\paragraph{1. On ``the nuclear spins cancel''.}
Consider the ideal-gas exchange $\mathrm{H_2O+D_2O\rightleftharpoons 2\,HDO}$ with $K=q_{\rm HDO}^2/(q_{\rm H_2O}\,q_{\rm D_2O})$, where $q$ is a molecular partition function. The question is in which direction, and how far, $K$ moves when one condition is changed. All three molecules share one Born--Oppenheimer potential $V$, whose minimum is the zero of energy. The equivalent sites 1 and 2 carry the light mass $m$ or the heavy mass $m'$, and the central atom has mass $m_0$.

Two identical nuclei of spin $I$ have $(I+1)(2I+1)$ symmetric and $I(2I+1)$ antisymmetric spin states. Exchange symmetry pairs each set with one of two classes of rotational levels. We take as a premise that both classes have the same Boltzmann sum, as they do for classical rotation. The weight is then $(2I+1)^2/2$, the full spin degeneracy divided by the symmetry number $\sigma=2$. With $\beta=1/k_BT$,
\begin{equation}
q=\frac{Z\,\Gamma}{\sigma}\prod_i(2I_i+1)\left(\frac{m_i}{2\pi\beta\hbar^2}\right)^{3/2}.
\end{equation}
Here $Z$ is the classical configuration integral, which contains no mass, and $\Gamma$ is the ratio of the quantum to the classical partition function. The same nuclei stand on both sides of the reaction, so the product and $Z$ cancel:
\begin{equation}
K=4\,\frac{\Gamma_{\rm HDO}^2}{\Gamma_{\rm H_2O}\,\Gamma_{\rm D_2O}},\qquad \Lambda\equiv\ln\frac K4 .
\end{equation}
The value 4 is that of the binomial populations $(1-p)^2$, $2p(1-p)$, $p^2$ at heavy-atom fraction $p$.

\paragraph{2. On ``the geometric mean''.}
Write $L(m_1,m_2)=\ln\Gamma$, $w_i=1/m_i$, $\Delta w=1/m-1/m'$ and $\lambda=(\beta\hbar)^2$. Equivalence of the sites means $L(m,m')=L(m',m)$, so
\begin{equation}
\Lambda=\mathcal D[L]\equiv L(m,m')+L(m',m)-L(m,m)-L(m',m').
\end{equation}
The operation $\mathcal D$ removes every term that lacks $m_1$ or lacks $m_2$, while $\mathcal D[w_1w_2]=-(\Delta w)^2$. For a smooth potential the Wigner--Kirkwood expansion gives
\begin{equation}
L=-\frac{\lambda}{24}\sum_i w_i\,\langle\nabla_i^2V\rangle+O(\hbar^4).
\end{equation}
The averages are classical and independent of the masses. The $\hbar^2$ term is therefore additive in $1/m_i$, and $\mathcal D$ removes it. Through this order $K=4$, and the reduced partition function ratios $f=\Gamma/\Gamma_{\rm H_2O}$ obey $f_{\rm HDO}=\sqrt{f_{\rm D_2O}}$. This is the rule of the geometric mean.

\paragraph{3. On ``the first deviation''.}
Now take harmonic vibrations of angular frequencies $\omega_s$ and classical rigid rotation. With $u_s=\beta\hbar\omega_s$ and $y_s=u_s^2$, we have $L=\sum_s g(y_s)$, where
\begin{equation}\label{eq:g}
g(y)=\ln\frac{\sqrt y/2}{\sinh(\sqrt y/2)}=-\sum_{n=1}^\infty\ln\left(1+\frac{y}{4\pi^2n^2}\right)
=-\frac{y}{24}+\frac{y^2}{2880}-\frac{y^3}{181440}+\dots
\end{equation}
The power series converges for $u<2\pi$. Let $M$ be the diagonal mass matrix and $F$ the Cartesian Hessian of $V$, with $3\times3$ blocks $F_{ij}$. The $\omega_s^2$ are the nonzero eigenvalues of $M^{-1}F$, so
\begin{equation}
\sum_s y_s^2=\lambda^2\sum_{i,j}w_iw_j\|F_{ij}\|^2 ,
\end{equation}
where $\|\cdot\|^2$ is the sum of the squared elements. The two terms in $w_1w_2$ survive $\mathcal D$:
\begin{equation}\label{eq:lead}
\Lambda=-\frac{\hbar^4(\Delta w)^2\,\|F_{12}\|^2}{1440\,(k_BT)^4}+O(T^{-6}).
\end{equation}
The leading violation measures the direct force constant between the two substituted atoms.

\paragraph{4. On the sign outside the range of the series.}
Put $\nu_n=2\pi n/\beta\hbar$ and $W_n=\nu_n^2M+F$. The sum over $n$ in Eq.~\eqref{eq:g} gives $L=-\sum_n\ln[\det W_n/\det(\nu_n^2M)]$. The denominator contributes terms that $\mathcal D$ removes. Differentiating $\ln\det W_n$ with respect to $m_1$ and $m_2$ gives $-\nu_n^4\|(W_n^{-1})_{12}\|^2$, and hence
\begin{equation}
\Lambda=-\int_m^{m'}\!\!\int_m^{m'}\sum_{n=1}^\infty\nu_n^4\,\|(W_n^{-1})_{12}\|^2\,dm_1\,dm_2\le0 .
\end{equation}
With equivalent sites, harmonic vibrations and classical rotation, $K\le4$ at every temperature.

\paragraph{5. On which motion is responsible.}
Model water vapour, as a process gas, by a bent molecule with bond length $r$, angle $\theta$ and
\begin{equation}
V=\tfrac12k_1(\Delta r_1)^2+\tfrac12k_2(\Delta r_2)^2+\tfrac12k_\theta(r\Delta\theta)^2,\qquad k_1=k_2=k_r .
\end{equation}
The assumed parameters are $k_r=800$ N/m, $k_\theta=75$ N/m and $\theta=105^\circ$. The rounded masses are $m=1$ amu, $m'=2$ amu and $m_0=16$ amu. All numbers below belong to the model.

The stretching terms each involve one outer atom. The bend involves both: $F_{12}=k_\theta\,\mathbf e_1\mathbf e_2^{\mathsf T}$, where $\mathbf e_i$ is the in-plane unit vector perpendicular to bond $i$ that opens the angle. Thus $\|F_{12}\|=k_\theta$.

In the coordinates $(\Delta r_1,\Delta r_2,r\Delta\theta)$, Wilson's method gives the $y_s$ as the eigenvalues of $A=\lambda\,\kappa^{1/2}G\kappa^{1/2}$, with $\kappa=\mathrm{diag}(k_1,k_2,k_\theta)$ and
\begin{equation}
G=\begin{pmatrix}
w_1+w_0&w_0\cos\theta&-w_0\sin\theta\\
w_0\cos\theta&w_2+w_0&-w_0\sin\theta\\
-w_0\sin\theta&-w_0\sin\theta&w_1+w_2+2w_0(1-\cos\theta)
\end{pmatrix}.
\end{equation}
The ``full calculation'' below diagonalises $A$ for each molecule and uses the closed form of $g$.

For reasoning, replace the eigenvalues by the diagonal elements. This leaves $\Lambda$ unchanged through $\hbar^6$, because the terms of $\mathrm{Tr}\,A^2$ and $\mathrm{Tr}\,A^3$ that contain off-diagonal elements are at most linear in $w_1$ and $w_2$. The two stretches then drop out under $\mathcal D$. The bend has $y=y_m+\delta$, $y_m$ and $y_m-\delta$ in $\mathrm{H_2O}$, HDO and $\mathrm{D_2O}$, where
\begin{equation}
\delta=\lambda k_\theta\Delta w,\qquad y_m=\lambda k_\theta\left[\frac1m+\frac1{m'}+\frac{2(1-\cos\theta)}{m_0}\right].
\end{equation}
The resulting ``bend estimate'' is
\begin{equation}\label{eq:bend}
\Lambda_b=2g(y_m)-g(y_m+\delta)-g(y_m-\delta)=\sum_{n=1}^\infty\ln\left[1-\frac{\delta^2}{(y_m+4\pi^2n^2)^2}\right],
\end{equation}
with the high-temperature form
\begin{equation}\label{eq:next}
\Lambda_b=-\frac{\delta^2}{1440}\left(1-\frac{y_m}{21}+\dots\right).
\end{equation}
By Eq.~\eqref{eq:bend}, raising $\delta$ or lowering $y_m$ pushes $K$ further below 4.

\paragraph{6. On the reference values.}
The highest frequency of the model satisfies $u<2\pi$ above 876 K. At 1200 K, Eq.~\eqref{eq:lead} gives $10^3\Lambda=-0.581$, the bend estimate gives $-0.506$ and the full calculation gives $-0.508$. At 300 K the series diverges, and its first term, $-0.149$, is more than three times too large in magnitude. There the bend estimate gives $\Lambda_b=-0.0353$ and the full calculation $\Lambda=-0.0359$, or $K=3.86$.

The plot below shows $-\Lambda$ against $T$ on logarithmic axes for the model of $\mathrm{H_2O+D_2O}$, with $k_r=800$ N/m and $k_\theta=75$ N/m held fixed and a vertical line at 876 K, below which the series diverges. The full calculation approaches the $T^{-4}$ line of Eq.~\eqref{eq:lead} in the hot gas and falls ever further below it on cooling. The bend estimate stays close to the full result over the whole range.

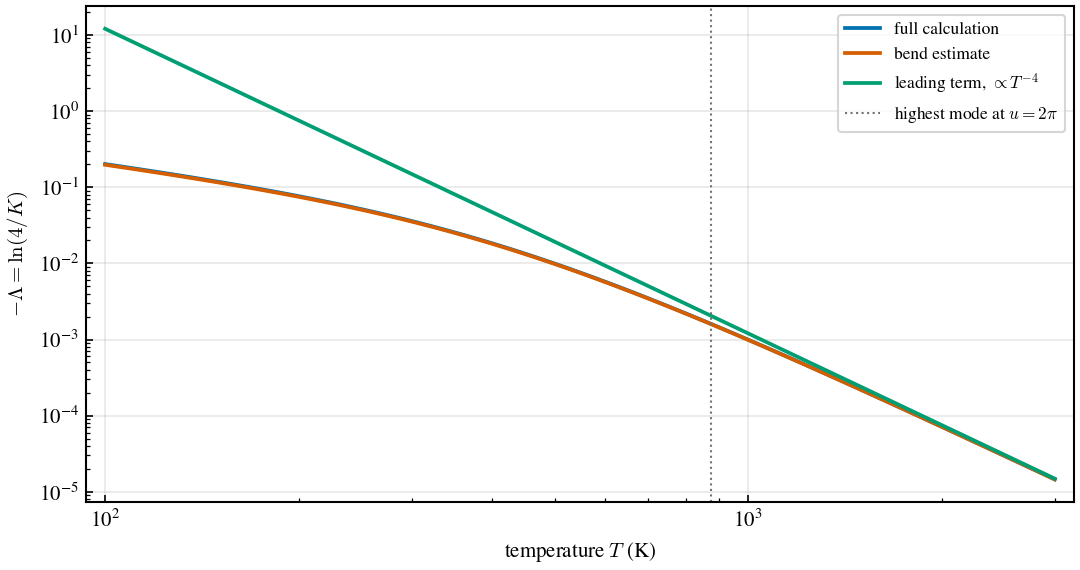

\paragraph{7. Five changes, predicted.}
Let $R$ be the ratio of $\Lambda$ after a change to $\Lambda$ before it. Since $\Lambda<0$, $R>1$ means that $K$ falls.

\emph{Halve the temperature.} Both $\delta$ and $y_m$ grow fourfold. Every ratio $\delta/(y_m+4\pi^2n^2)$ increases, so $K$ falls. At high temperature $R\to16$. For $u\gg1$, $g$ is dominated by $-u/2$, so $\Lambda_b\propto\sqrt{k_\theta}/T$ and $R\to2$. We expect a value between these limits, and a larger one for the hotter gas.

\emph{Double the bending constant.} Equation~\eqref{eq:bend} depends on $k_\theta$ and $T$ through $k_\theta/T^2$, so this acts like dividing $T$ by $\sqrt2$. Then $K$ falls, with $R$ between $\sqrt2$ and 4.

\emph{Replace deuterium by tritium}, $m'=3$ amu. Now $\Delta w$ grows by the factor $4/3$, and Eq.~\eqref{eq:lead} gives $R=16/9$. Because $y_m$ falls as well, $R$ should exceed $16/9$, and by more in the colder gas, where $y_m$ weighs more in the denominators.

\emph{Double the stretching constant.} This changes the highest frequencies, but $k_r$ is absent from Eq.~\eqref{eq:bend}. We expect $R$ close to 1.

\emph{Give the central atom the mass of silicon}, $m_0=28$ amu, at fixed potential. This leaves $\delta$ unchanged and lowers $y_m$, so $K$ should fall slightly. By Eq.~\eqref{eq:next}, $R-1$ is approximately the decrease of $y_m$ divided by 21, which is 0.0059 at 1200 K.

\paragraph{8. The same changes, calculated.}
The table gives $R$ from the leading term, from the bend estimate and from the full calculation, for the two starting temperatures.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & leading & \multicolumn{2}{c}{ 1200 K } & \multicolumn{2}{c}{ 300 K }\\
change & term & bend & full & bend & full\\
\hline
$T$ halved & 16 & 11.19 & 11.27 & 3.27 & 3.28\\
$k_\theta$ doubled & 4 & 3.52 & 3.52 & 1.92 & 1.92\\
tritium & $16/9$ & 1.80 & 1.80 & 1.99 & 2.00\\
$k_r$ doubled & 1 & 1 & 1.012 & 1 & 1.005\\
heavier centre & 1 & 1.005 & 1.003 & 1.041 & 1.029\\
\hline
\end{tabular}
\end{center}

Each predicted direction and bound is borne out. The bend estimate reproduces all ten full values of $R$ within 2 per cent.

\paragraph{9. Bond the two atoms directly.}
For $\mathrm{X_2+X'_2\rightleftharpoons2\,XX'}$ with bond force constant $k$, the coupling is $\|F_{12}\|=k$. There is one vibration, with $y=\lambda k(w_1+w_2)$. Equation~\eqref{eq:bend} is therefore the whole harmonic result, with $y_m=(u_a^2+u_b^2)/2$ and $\delta=(u_a^2-u_b^2)/2$, where $a$ and $b$ label $\mathrm X_2$ and $\mathrm X'_2$. Its leading term is
\begin{equation}
\ln\frac K4=-\frac{(u_a^2-u_b^2)^2}{5760}+O(T^{-6}).
\end{equation}
Keep $m$ and $m'$ and assume $k=500$ N/m. Since $k>k_\theta$, $K$ should fall. The leading term predicts $R=(k/k_\theta)^2=44.4$, and the larger $y_m$ should reduce this factor. The calculation gives $R=25.3$ at 1200 K and $R=5.22$ at 300 K, where $K=3.32$.

\paragraph{10. Make the sites inequivalent.}
Return to the bent molecule and let its sites be distinguishable, with $k_1\ne k_2$. All symmetry numbers are now 1, and the mixed molecule has two isomers, both counted in $K$. Adding their partition functions gives
\begin{equation}\label{eq:sites}
\Lambda=\mathcal D[L]+2\ln\cosh\frac\eta2,\qquad \eta=L(m,m')-L(m',m).
\end{equation}
The new term is positive, so it raises $K$. To lowest order $\eta=-\lambda\,\Delta w\,(k_1-k_2)/24$, and the new term is $\eta^2/4$. It has the same order as the coupling term:
\begin{equation}
\Lambda=\lambda^2(\Delta w)^2\left[\frac{(k_1-k_2)^2}{2304}-\frac{k_\theta^2}{1440}\right]+O(T^{-6}).
\end{equation}
At high temperature $K$ exceeds 4 once $|k_1-k_2|>\sqrt{8/5}\,k_\theta=94.9$ N/m. For assumed values $k_1=1000$ N/m and $k_2=600$ N/m we thus expect $\Lambda$ to change sign. Equation~\eqref{eq:sites} with the diagonal elements of $A$ predicts $10^3\Lambda=4.13$ at 1200 K and $60.8$ at 300 K. The full calculation gives $4.13$ and $60.3$, the latter corresponding to $K=4.25$.

\paragraph{11. Quantise the rotation.}
Treat the diatomic molecule of comment 9 as a rigid rotor of assumed length $r=0.75$~\AA, and put $x=\beta\hbar^2(w_1+w_2)/2r^2$. The Euler--Maclaurin formula gives the additional term in $L$,
\begin{equation}
\ln\Big[x\sum_{J=0}^\infty(2J+1)e^{-xJ(J+1)}\Big]=\frac x3+\frac{x^2}{90}+O(x^3).
\end{equation}
The linear term is additive in $1/m_i$ and cancels. The quadratic term lowers $K$:
\begin{equation}\label{eq:rot}
\Lambda_{\rm rot}=-\frac{(x_a-x_b)^2}{180}+O(x^3).
\end{equation}
This is of order $\hbar^4$, but it falls as $T^{-2}$. The $T^{-4}$ law of Eq.~\eqref{eq:lead} thus depends on the premise of classical rotation. At 1200 K, Eq.~\eqref{eq:rot} predicts $10^6\Lambda_{\rm rot}=-7.17$, and direct summation over $J$ gives $-7.48$.

\paragraph{12. Let the spins matter.}
Finally drop the premise of equal Boltzmann sums for this rotor. Assume spin $1/2$ for X, spin 1 for $\mathrm X'$ and a totally symmetric electronic state. The even and odd $J$ then have weights 1 and 3 in $\mathrm X_2$, and 6 and 3 in $\mathrm X'_2$. With $S_e$ and $S_o$ the even and odd rotational sums and $\epsilon=(S_e-S_o)/(S_e+S_o)$, the two partition functions are multiplied by $1-\epsilon_a/2$ and $1+\epsilon_b/3$. Hence $\Lambda$ gains
\begin{equation}
\Lambda_{\rm spin}=-\ln\left(1-\frac{\epsilon_a}{2}\right)-\ln\left(1+\frac{\epsilon_b}{3}\right).
\end{equation}
Cooling favours the even sum, which contains $J=0$, and does so first in the lighter molecule, whose levels are more widely spaced. We therefore expect $K$ to rise, with $\Lambda_{\rm spin}\approx\epsilon_a/2$. At 300 K the sums give $10^3\epsilon_a=1.90$ and $10^3\Lambda_{\rm spin}=0.948$, against $10^3\Lambda_{\rm rot}=-0.137$. The spin term outweighs the rotational one at this temperature. Together they amount to less than 1 per cent of the magnitude of the vibrational term, $\Lambda=-0.188$, so $K$ stays below 4.